Mead's non-crossing rule: two, three or five conditions for a degeneracy

**1. Premises and conventions**

Clamp the nuclei of a nonlinear molecule at a geometry Q. The coordinates Q are displacements from a reference geometry Q₀, orthogonal to its rigid translations and infinitesimal rotations. With ν atoms there are F = 3ν − 6 of them. The electronic Hamiltonian H(Q) is Hermitian and includes spin-orbit coupling. N is the number of electrons.

Time reversal T is antiunitary: ⟨Ta|Tb⟩ = ⟨a|b⟩*, and T(ca) = c*Ta for a number c. For one electron T = −iσ₂K, where σ₂ is a Pauli matrix of the spin and K is complex conjugation. Its square is −1. The product over N electrons gives

T² = (−1)^N.

Without an external magnetic field, H(Q) commutes with T.

Let two levels be degenerate at Q₀ and separated by a gap from all others. Let P(Q) project onto the states of these two levels together, with P₀ = P(Q₀). P(Q) and H(Q)P(Q) are taken to be continuously differentiable near Q₀.

**2. Reduction to a small matrix**

Predict: how can we follow the two levels with a basis that stays smooth, even where they touch?

Carry the basis along with the projector. On the range of P₀, define

R(Q) = [P₀P(Q)P₀]^(−1/2),  W(Q) = P(Q)R(Q).

R exists near Q₀, because the bracket equals the identity at Q₀. Moreover W†W = R P₀P(Q)P₀ R = 1, so W maps an orthonormal basis at Q₀ to one at Q. The eigenvalues of

h(Q) = W†(Q)H(Q)W(Q)

are therefore the levels we want, and h acts in a fixed small space. If T commutes with H, it commutes with P, R and W, and hence with h.

Write h = E₀ + X, where E₀ is the mean eigenvalue and X is traceless. The two levels coincide exactly when X = 0, since a Hermitian matrix whose eigenvalues are all equal is a multiple of the identity. The number of conditions, d, is the number of independent real parameters in X.

**3. Even N: two conditions**

Let N be even, with T² = +1, two nondegenerate levels away from the crossing, and no spatial symmetry.

Predict: what does T² = +1 allow us to choose?

It allows basis vectors with Ta = a. Take any nonzero φ in the space. The vector φ + Tφ is unchanged by T. If it vanishes, then Tφ = −φ, and iφ is unchanged, because T(iφ) = −iTφ = iφ. Normalise the result and call it a. If v is orthogonal to a, then ⟨a|Tv⟩ = ⟨Ta|Tv⟩ = ⟨a|v⟩* = 0. The orthogonal complement is thus mapped to itself, and the same construction supplies b.

Since h commutes with T,

⟨Ta|h|Tb⟩ = ⟨a|h|b⟩*.  (A)

With Ta = a and Tb = b, the element ⟨a|h|b⟩ is real. Thus

X = [[x, z], [z, −x]],  X² = (x² + z²)·1.

The eigenvalues are ±√(x² + z²), and the gap is 2√(x² + z²). It closes when x = 0 and z = 0, so d = 2.

**4. No antiunitary symmetry: three conditions**

Now let a fixed magnetic field break time reversal, and let no other symmetry constrain two nondegenerate levels.

Predict: which parameter returns?

The imaginary part of the off-diagonal element:

X = [[x, z − iy], [z + iy, −x]],  X² = (x² + y² + z²)·1.

The gap is 2√(x² + y² + z²), so d = 3.

**5. Odd N: five conditions**

Remove the field and take N odd, so that T² = −1. For any state φ,

⟨φ|Tφ⟩ = ⟨Tφ|T²φ⟩* = −⟨Tφ|φ⟩* = −⟨φ|Tφ⟩,

hence ⟨φ|Tφ⟩ = 0. If φ is an eigenstate, Tφ is an orthogonal eigenstate of the same energy. This is Kramers degeneracy. A crossing of two doublets involves four states.

Choose a unit vector 1 and its partner T1. Choose 2 orthogonal to both. Then T2 is orthogonal to 2 by the result above, and to the first pair because

⟨1|T2⟩ = ⟨T1|T²2⟩* = −⟨T1|2⟩* = 0,  ⟨T1|T2⟩ = ⟨1|2⟩* = 0.

Predict: a traceless Hermitian matrix on these four states has 15 real parameters. How many survive time reversal?

Apply (A) to each element.

• Diagonal: ⟨T1|h|T1⟩ = ⟨1|h|1⟩, and likewise for 2.

• Within a doublet: (A) gives −⟨T1|h|1⟩ = ⟨1|h|T1⟩*. Hermiticity makes the right side ⟨T1|h|1⟩, so this element vanishes.

• Between doublets: put u = ⟨1|h|2⟩ and w = ⟨1|h|T2⟩. Then ⟨T1|h|T2⟩ = u*, and (A) with a = 1, b = T2 gives ⟨T1|h|2⟩ = −w*.

In the order 1, T1, 2, T2, with blocks of order two,

X = [[x·1, q], [q†, −x·1]],  q = [[u, w], [−w*, u*]].

The block q has the form of a quaternion. Direct multiplication gives qq† = q†q = (|u|² + |w|²)·1. In X² the off-diagonal blocks are xq − qx = 0, so

X² = r²·1,  r² = x² + (Re u)² + (Im u)² + (Re w)² + (Im w)².

X has trace zero, so its eigenvalues are +r twice and −r twice. The gap between the doublets is 2r. It closes when five real functions vanish, so d = 5.

**6. Odd N with a mirror plane: three conditions**

Let Q₀ have a mirror plane as its only spatial symmetry (point group Cs). For one electron, the reflection M is the spatial reflection times −iσₙ, where n is the normal to the plane. It squares to −1, so M² = −1 for odd N. M is unitary and commutes with T.

Predict: do the two members of a Kramers doublet have the same M eigenvalue?

The eigenvalues of M are ±i. If Mφ = iφ, then

M(Tφ) = T(Mφ) = T(iφ) = −i(Tφ).

The partners have opposite eigenvalues. The four-dimensional space therefore splits into two sectors of dimension two, exchanged by T. Choose 1 and 2 in the +i sector, so that T1 and T2 lie in the −i sector.

At a mirror-symmetric geometry h commutes with M, and w, which joins different sectors, vanishes. T leads out of each sector, so it does not make u real. What remains is x, Re u and Im u: d = 3.

The coordinates must be counted with the same care. This d applies to displacements that keep the mirror plane; let their number be Fₛ. For a general displacement, M H(Q)M⁻¹ = H(MQ), where MQ is the reflected geometry with identical nuclei relabelled. P and W transform in the same way, so M h(Q)M⁻¹ = h(MQ). Taking matrix elements shows that x and u are even under Q → MQ, while w is odd. Displacements that break the mirror plane thus bring back the two conditions in w.

**7. From conditions to the seam**

Collect the d real functions in a vector f(Q), so that the gap is 2|f|. Let J be the d × F matrix of their first derivatives at Q₀, where f = 0.

Predict: what must be assumed before subtracting d from F?

The d gradients must be linearly independent, which requires F ≥ d. Call such a degeneracy regular. The implicit function theorem then states that the solutions of f = 0 near Q₀ form a smooth surface, the seam, of dimension F − d.

For a small displacement δ, f = Jδ + o(|δ|), so

gap = 2|Jδ| + o(|δ|).

The seam is tangent to the displacements with Jδ = 0. Their orthogonal complement is the branching space, spanned by the d gradients. In it the gap opens linearly in every direction.

This space does not depend on the basis. A smooth change V(Q) that respects the same symmetries turns X into V†XV. Since X = 0 at Q₀, its first derivatives become V†(∂X)V. They vanish for the same displacements as before.

The result for regular degeneracies is:

• even N, T symmetry, no spatial symmetry: branching space 2, seam F − 2;

• no antiunitary or other symmetry: branching space 3, seam F − 3;

• odd N, T symmetry, no spatial symmetry: branching space 5, seam F − 5;

• odd N, T symmetry, within mirror-symmetric geometries: branching space 3, seam Fₛ − 3.

**8. Numerical illustration: a radical from a deposition gas**

Remove one H atom from the process gas dichlorosilane, SiH₂Cl₂. The radical SiHCl₂ has 49 electrons, an odd number. Consider geometries near one whose mirror plane contains Si and H and exchanges the two Cl atoms.

Predict: how do the F = 3ν − 6 = 6 coordinates of these four atoms divide?

Si and H each have two even displacements, and the Cl pair has three: seven in total. Two translations and one rotation are even, which leaves Fₛ = 4. The other two coordinates are odd. Hence the mirror-symmetric seam has dimension Fₛ − 3 = 1, and the full seam has dimension F − 5 = 1. At a point regular in both counts the two curves coincide locally, since the full seam contains the mirror-symmetric one.

For numbers, take a model with two real spatial states, both even under reflection, each combined with spin ½. Let τ be Pauli matrices for the spatial pair and σ those for the spin, with axis 3 normal to the mirror plane:

X = xτ₃ + zτ₁ + τ₂(λ₁σ₁ + λ₂σ₂ + λ₃σ₃).

In the basis of section 5 this means u = z − iλ₃ and w = −λ₂ − iλ₁. The spin-free part supplies two parameters and spin-orbit coupling three, and

gap = 2√(x² + z² + λ₁² + λ₂² + λ₃²).

Let q₁ to q₄ be the even coordinates and q₅, q₆ the odd ones. The model takes

x = g₁q₁ + kq₄,  z = g₂q₂,  λ₃ = λ₀ + g₃q₃,  λ₁ = g₅q₅,  λ₂ = g₆q₆.

All its parameters are assumed: g₁ = 2.0 eV/Å, k = 0.5 eV/Å, g₂ = 1.5 eV/Å, g₃ = 0.2 eV/Å, g₅ = 0.10 eV/Å, g₆ = 0.15 eV/Å and λ₀ = 20 meV.

At q = 0 the spin-free terms vanish, yet the doublets are separated by 2λ₀ = 40 meV.

Predict: which displacement restores the degeneracy?

All five functions must vanish. This requires q₂ = q₅ = q₆ = 0, q₁ = −kq₄/g₁ and

q₃ = −λ₀/g₃ = −0.100 Å.

The coordinate q₄ stays free, so the seam is a line, as counted. At the chosen value q₄ = 0.04 Å, it passes through q₁ = −0.0100 Å.

Leave this seam point by δ₁ = 0.005 Å along q₁, δ₅ = 0.05 Å along q₅ and δ₆ = 0.04 Å along q₆. Then x = g₁δ₁, λ₁ = g₅δ₅ and λ₂ = g₆δ₆, while z = λ₃ = 0. The gap is

2√[(g₁δ₁)² + (g₅δ₅)² + (g₆δ₆)²] = 25.4 meV.

With δ₅ = δ₆ = 0 the mirror plane survives, and the gap is 2g₁δ₁ = 20 meV. The difference comes from the two conditions that the mirror plane had fulfilled by symmetry. These energies and displacements belong to the model; the dimensions follow from the electron number, the symmetry and regularity.

The displacement δ₁ is varied at q₂ = 0 and q₄ = 0.04 Å, with δ₅ = 0.05 Å and δ₆ = 0.04 Å where the mirror plane is broken and δ₅ = δ₆ = 0 where it is kept. At q₃ = −λ₀/g₃ the gap falls linearly to zero at δ₁ = 0 if the mirror plane is kept, while the broken mirror plane leaves 15.6 meV. At q₃ = 0 spin-orbit coupling leaves 2λ₀ = 40 meV there, even with the mirror plane kept.

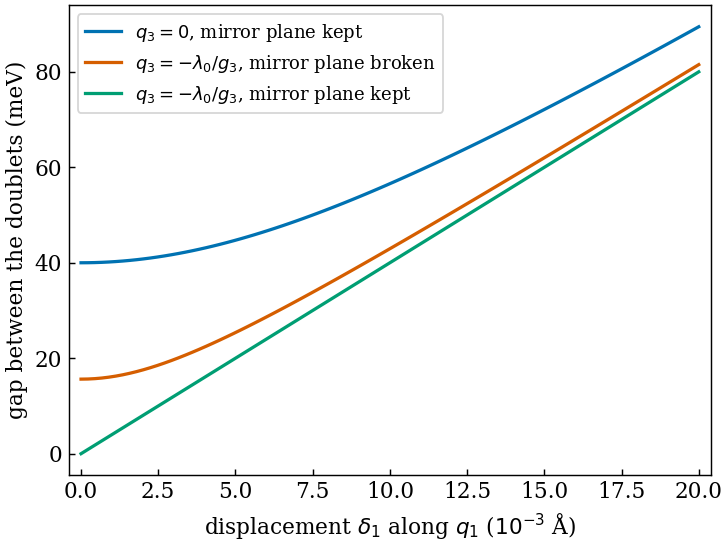

